# Leaving one ordering out without refitting

A cluster expansion predicts the energy of an ordering from its correlations. The leave-one-out score measures how well it predicts each ordering from a fit to the others. This guide derives the score from a single fit. At each **Predict**, cover the text below and answer first.

## 1. Premises and notation

There are $N$ ordered structures. Structure $i$ has a calculated energy $E_i$ per formula unit and a column vector $\boldsymbol\xi_i$ of $p$ correlations, that is, products of site variables averaged over symmetry-equivalent clusters. The expansion is

$$\hat E(\boldsymbol\xi)=\boldsymbol\xi^T\mathbf J ,$$

where each coefficient in $\mathbf J$ includes the number of equivalent clusters per formula unit.

The rows of the $N\times p$ matrix $X$ are the $\boldsymbol\xi_i^T$, and $\mathbf E$ is the column of energies. The premises are:

1. $N>p$, and the columns of $X$ are linearly independent.
2. The coefficients minimise the unweighted sum $|\mathbf E-X\mathbf J|^2$.
3. The set of clusters stays fixed when a structure is left out.
4. The fit stays unique after any one structure is left out.

Let $\hat{\mathbf J}_{(i)}$ be the coefficients fitted without structure $i$. The score is defined by

$$\mathrm{CV}^2=\frac1N\sum_{i=1}^N\left(E_i-\boldsymbol\xi_i^T\hat{\mathbf J}_{(i)}\right)^2. \tag{1}$$

Read literally, (1) asks for $N$ separate fits.

## 2. The full fit and its leverages

Let $G=X^TX$. For any nonzero $\mathbf v$, $\mathbf v^TG\mathbf v=|X\mathbf v|^2>0$ by premise 1, so $G$ is positive definite and invertible. Define

$$\hat{\mathbf J}=G^{-1}X^T\mathbf E,\qquad \mathbf r=\mathbf E-X\hat{\mathbf J}. \tag{2}$$

Then $X^T\mathbf r=X^T\mathbf E-G\hat{\mathbf J}=0$. For any change $\boldsymbol\delta$ of the coefficients,

$$|\mathbf E-X(\hat{\mathbf J}+\boldsymbol\delta)|^2=|\mathbf r|^2-2\boldsymbol\delta^TX^T\mathbf r+|X\boldsymbol\delta|^2=|\mathbf r|^2+|X\boldsymbol\delta|^2 .$$

The last term is positive unless $\boldsymbol\delta=0$, so (2) is the unique minimum.

The fitted energies are $\hat{\mathbf E}=H\mathbf E$ with

$$H=XG^{-1}X^T,\qquad h_{ii}=\boldsymbol\xi_i^TG^{-1}\boldsymbol\xi_i . \tag{3}$$

The diagonal element $h_{ii}$ is the *leverage* of structure $i$: it is the derivative of the fitted energy $\hat E_i$ with respect to the input energy $E_i$.

**Predict.** What do the leverages add up to?

The trace is unchanged by cyclic permutation, so

$$\sum_i h_{ii}=\operatorname{tr}(XG^{-1}X^T)=\operatorname{tr}(G^{-1}X^TX)=\operatorname{tr}I_p=p .$$

The mean leverage is therefore $p/N$.

The matrix $H$ is symmetric, and $H^2=XG^{-1}(X^TX)G^{-1}X^T=H$. The diagonal of $H^2=H$ reads

$$h_{ii}=\sum_j h_{ij}^2\ge h_{ii}^2 ,$$

which gives $0\le h_{ii}\le1$.

## 3. Removing one row

**Predict.** How do $X^TX$ and $X^T\mathbf E$ change when row $i$ is deleted?

Both are sums over structures:

$$X^TX=\sum_j\boldsymbol\xi_j\boldsymbol\xi_j^T,\qquad X^T\mathbf E=\sum_j\boldsymbol\xi_jE_j .$$

Deleting structure $i$ removes one term from each. The new normal equations are

$$\left(G-\boldsymbol\xi_i\boldsymbol\xi_i^T\right)\hat{\mathbf J}_{(i)}=X^T\mathbf E-\boldsymbol\xi_iE_i . \tag{4}$$

Now drop the index $i$ on $\boldsymbol\xi$ and write $h$ for $h_{ii}$. The matrix on the left must be invertible for the deleted fit to be unique.

**Predict.** Which value of $h$ would prevent this?

Apply the matrix to the vector $G^{-1}\boldsymbol\xi$:

$$(G-\boldsymbol\xi\boldsymbol\xi^T)G^{-1}\boldsymbol\xi=\boldsymbol\xi-\boldsymbol\xi h=(1-h)\boldsymbol\xi .$$

If $h=1$, the result is zero although $G^{-1}\boldsymbol\xi\ne0$, so the matrix is singular. Premise 4 excludes this case, and hence $h<1$.

For $h<1$ the inverse is given by the Sherman–Morrison identity,

$$\left(G-\boldsymbol\xi\boldsymbol\xi^T\right)^{-1}=G^{-1}+\frac{G^{-1}\boldsymbol\xi\boldsymbol\xi^TG^{-1}}{1-h}. \tag{5}$$

To verify it, multiply the right side from the left by $G-\boldsymbol\xi\boldsymbol\xi^T$:

$$I+\frac{\boldsymbol\xi\boldsymbol\xi^TG^{-1}}{1-h}-\boldsymbol\xi\boldsymbol\xi^TG^{-1}-\frac{h\,\boldsymbol\xi\boldsymbol\xi^TG^{-1}}{1-h}
=I+\frac{1-(1-h)-h}{1-h}\,\boldsymbol\xi\boldsymbol\xi^TG^{-1}=I .$$

The factor $h$ in the fourth term comes from the scalar $\boldsymbol\xi^TG^{-1}\boldsymbol\xi$ in the middle of the product.

## 4. The deleted coefficients

Insert (5) into (4). Three scalars and vectors simplify the result: $G^{-1}X^T\mathbf E=\hat{\mathbf J}$, $\boldsymbol\xi^T\hat{\mathbf J}=\hat E_i$ and $\boldsymbol\xi^TG^{-1}\boldsymbol\xi=h$. Thus

$$\hat{\mathbf J}_{(i)}=\hat{\mathbf J}-G^{-1}\boldsymbol\xi E_i+G^{-1}\boldsymbol\xi\,\frac{\hat E_i-hE_i}{1-h}.$$

Over the common denominator, the factor multiplying $G^{-1}\boldsymbol\xi$ is

$$\frac{-(1-h)E_i+\hat E_i-hE_i}{1-h}=-\frac{E_i-\hat E_i}{1-h}.$$

With $r_i=E_i-\hat E_i$ and the index restored,

$$\hat{\mathbf J}_{(i)}=\hat{\mathbf J}-G^{-1}\boldsymbol\xi_i\,\frac{r_i}{1-h_{ii}}. \tag{6}$$

## 5. The closed form

**Predict.** Will the error for the omitted structure be smaller or larger in magnitude than its ordinary residual?

Let $d_i$ be the error of the prediction made without structure $i$. From (6),

$$d_i=E_i-\boldsymbol\xi_i^T\hat{\mathbf J}_{(i)}=r_i+\frac{h_{ii}r_i}{1-h_{ii}}=\frac{r_i}{1-h_{ii}}. \tag{7}$$

Since $0\le h_{ii}<1$, the magnitude cannot decrease. Substitution into (1) gives

$$\boxed{\;\mathrm{CV}^2=\frac1N\sum_{i=1}^N\left(\frac{E_i-\hat E_i}{1-h_{ii}}\right)^2\;} \tag{8}$$

All quantities on the right come from the full fit. Two consequences follow.

- Comparing terms gives $\mathrm{CV}^2\ge|\mathbf r|^2/N$.
- Replacing $\mathbf E$ by $\mathbf E+X\mathbf c$ leaves the score unchanged, because $\mathbf r=(I-H)\mathbf E$ and $(I-H)X=0$. If $X$ contains the constant and the point correlation, the score is therefore independent of an energy reference linear in composition.

## 6. The variance of a prediction

Equation (8) is algebra and needs no statistical model. A variance does need one. Add these premises: $X$ is fixed and

$$\mathbf E=X\mathbf J+\boldsymbol\varepsilon,\qquad \langle\boldsymbol\varepsilon\rangle=0,\qquad \langle\boldsymbol\varepsilon\boldsymbol\varepsilon^T\rangle=\sigma^2I .$$

Then $\hat{\mathbf J}-\mathbf J=G^{-1}X^T\boldsymbol\varepsilon$, and its covariance matrix is

$$G^{-1}X^T(\sigma^2I)XG^{-1}=\sigma^2G^{-1}.$$

The fitted value at a fixed correlation vector $\boldsymbol\xi$ consequently has the variance

$$\operatorname{Var}(\boldsymbol\xi^T\hat{\mathbf J})=\sigma^2\,\boldsymbol\xi^TG^{-1}\boldsymbol\xi . \tag{9}$$

**Predict.** By what number must $|\mathbf r|^2$ be divided to estimate $\sigma^2$ without bias?

Because $\mathbf r=(I-H)\boldsymbol\varepsilon$ and $(I-H)^2=I-H$,

$$\langle|\mathbf r|^2\rangle=\sigma^2\operatorname{tr}(I-H)=\sigma^2(N-p).$$

The unbiased estimate is $s^2=|\mathbf r|^2/(N-p)$. Replacing $\sigma^2$ by $s^2$ in (9) gives the estimated variance $s^2\,\boldsymbol\xi^T(X^TX)^{-1}\boldsymbol\xi$.

This is the variance of the fitted value. The difference between a newly calculated energy and its prediction also contains the new energy's own error. If that error has variance $\sigma^2$ and is uncorrelated with the old ones, the variances add:

$$\operatorname{Var}(E_{\rm new}-\boldsymbol\xi^T\hat{\mathbf J})=\sigma^2\left(1+\boldsymbol\xi^TG^{-1}\boldsymbol\xi\right). \tag{10}$$

An omitted structure is new to the deleted fit, so (7) and (10) must agree. The covariance of $\mathbf r$ is $\sigma^2(I-H)$, and (7) gives

$$\operatorname{Var}(d_i)=\frac{\sigma^2(1-h_{ii})}{(1-h_{ii})^2}=\frac{\sigma^2}{1-h_{ii}} .$$

For (10), use the deleted matrix. Equation (5) yields

$$\boldsymbol\xi_i^T(G-\boldsymbol\xi_i\boldsymbol\xi_i^T)^{-1}\boldsymbol\xi_i=h_{ii}+\frac{h_{ii}^2}{1-h_{ii}}=\frac{h_{ii}}{1-h_{ii}},$$

and $1+h_{ii}/(1-h_{ii})=1/(1-h_{ii})$. The two routes agree.

## 7. Illustration: Li–vacancy orderings in Li$_x$CoO$_2$

Consider a model of Li$_x$CoO$_2$ in which the Li sites form one triangular layer, with one site per CoO$_2$ unit. The site variable is $+1$ for Li and $-1$ for a vacancy. The expansion has $p=3$ terms: a constant, the point correlation $\xi_1$ and the nearest-neighbour pair correlation $\xi_2$.

**Correlations.** Averaging the site variable gives $\xi_1=x-(1-x)=2x-1$. For the pair, let each Li have $n$ Li neighbours out of six. There are three bonds per site, of which $x(6-n)$ join Li to a vacancy. Each such bond contributes $-1$, and every other bond $+1$, so

$$\xi_2=1-\frac{2x(6-n)}{3}. \tag{11}$$

The neighbour counts follow from the patterns:

- In the $\sqrt3\times\sqrt3$ cell a site has three neighbours on each of the other two sublattices. One Li sublattice gives $n=0$, and two give $n=3$.
- In the $2\times2$ cell a site has two neighbours on each of the other three sublattices. One Li sublattice gives $n=0$, and three give $n=4$.
- In alternating full and empty rows, a Li has its two Li neighbours in its own row.

The energies below are assumed values for the model, in meV per CoO$_2$ unit. They are measured from a fixed linear function of $x$ chosen independently of the data, so the end members need not be at zero.

| $i$ | $x$ | Ordering | $n$ | $\xi_1$ | $\xi_2$ | $E_i$ (meV) |
|---|---|---|---|---|---|---|
| 1 | 0 | empty | – | −1 | 1 | 2 |
| 2 | 1/4 | $2\times2$ | 0 | −1/2 | 0 | −95 |
| 3 | 1/3 | $\sqrt3\times\sqrt3$ | 0 | −1/3 | −1/3 | −140 |
| 4 | 1/2 | alternating rows | 2 | 0 | −1/3 | −150 |
| 5 | 2/3 | $\sqrt3\times\sqrt3$ | 3 | 1/3 | −1/3 | −125 |
| 6 | 3/4 | $2\times2$ | 4 | 1/2 | 0 | −90 |
| 7 | 1 | full | 6 | 1 | 1 | −3 |

**The fit.** Replacing $x$ by $1-x$ maps the list onto itself, reversing $\xi_1$ and keeping $\xi_2$. Hence $\sum\xi_1=0$ and $\sum\xi_1\xi_2=0$. Let $A=\sum\xi_1^2$, $B=\sum\xi_2$ and $C=\sum\xi_2^2$, with values 2.72, 1.00 and 2.33. Then

$$G=\begin{pmatrix}N&0&B\\0&A&0\\B&0&C\end{pmatrix},\qquad
h_{ii}=\frac{\xi_1^2}{A}+\frac{C-2B\xi_2+N\xi_2^2}{NC-B^2}. \tag{12}$$

The second expression results from inverting the $2\times2$ block of the constant and the pair. The coefficients follow from the same inverse:

$$J_1=\frac{\sum\xi_1E}{A},\qquad J_0=\frac{C\sum E-B\sum\xi_2E}{NC-B^2},\qquad J_2=\frac{N\sum\xi_2E-B\sum E}{NC-B^2}.$$

They are $J_0=$ -100.4 meV, $J_1=$ 0.92 meV and $J_2=$ 101.9 meV.

**Predict.** From (12), which structures have the largest leverage?

| $x$ | $\hat E_i$ (meV) | $r_i$ (meV) | $h_{ii}$ | $d_i=r_i/(1-h_{ii})$ (meV) |
|---|---|---|---|---|
| 0 | 0.6 | 1.4 | 0.846 | 9.3 |
| 1/4 | -100.9 | 5.9 | 0.244 | 7.8 |
| 1/3 | -134.7 | -5.3 | 0.287 | -7.5 |
| 1/2 | -134.4 | -15.6 | 0.246 | -20.7 |
| 2/3 | -134.1 | 9.1 | 0.287 | 12.7 |
| 3/4 | -100.0 | 10.0 | 0.244 | 13.2 |
| 1 | 2.4 | -5.4 | 0.846 | -35.0 |

The two end members share the largest leverage, and the seven leverages sum to 3. The largest ordinary residual in magnitude belongs to $x=1/2$, but the largest deleted error belongs to $x=1$.

**A direct refit.** Omit $x=1$ and fit the other six energies. The new coefficients are $J_0=$ -97.4 meV, $J_1=$ 13.8 meV and $J_2=$ 115.6 meV. At $\xi_1=\xi_2=1$ their sum predicts 32.0 meV. Subtracting this from the input of −3 meV gives -35.0 meV, the value in the last row of the table.

The energy at $x=1$ is plotted against the input $E_7$, as given by the input itself, by the full fit and by the fit without this structure, with the other six energies held at their values in the table. The full fit follows the input with slope $h_{77}=$ 0.846, while the deleted fit stays at 32.0 meV. At the tabulated $E_7$, the vertical distance from the input line is therefore small for the full fit, where it is the residual, and much larger for the deleted fit, where it is the prediction error.

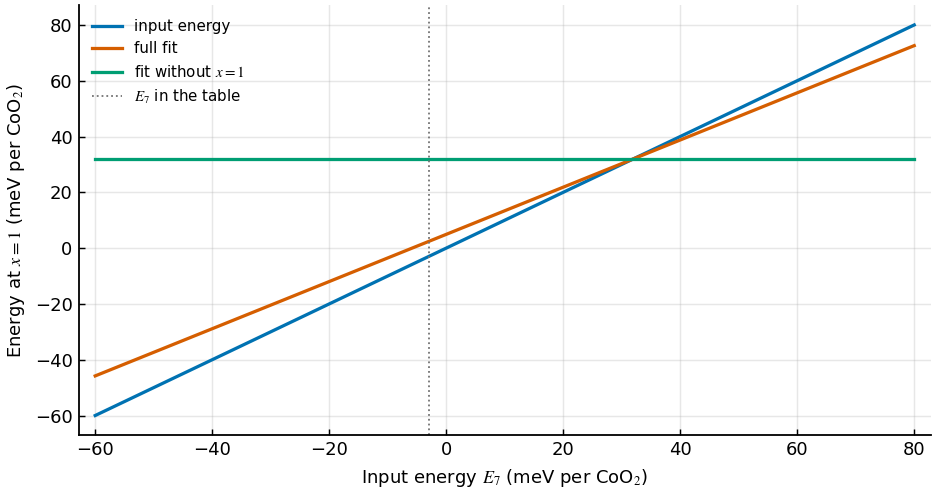

**The score.** Equation (8) gives $\mathrm{CV}=$ 17.7 meV per CoO$_2$ unit. The root-mean-square residual $\sqrt{|\mathbf r|^2/N}$ is 8.61 meV, smaller by a factor of 2.05. The structure at $x=1$ supplies more than half of the sum in (8).

**A new ordering.** Take $x=1/2$ with two full rows followed by two empty rows. Each Li has two Li neighbours in its own row and two in the adjacent full row, so $n=4$. Equation (11) gives $\xi_2=1/3$, while $\xi_1=0$. The full fit predicts -66.4 meV.

Under the error model of section 6, $s=$ 11.4 meV. The estimated standard deviation of this fitted value is 4.55 meV, from (9). For the difference between a newly calculated energy and the prediction it is 12.3 meV, from (10).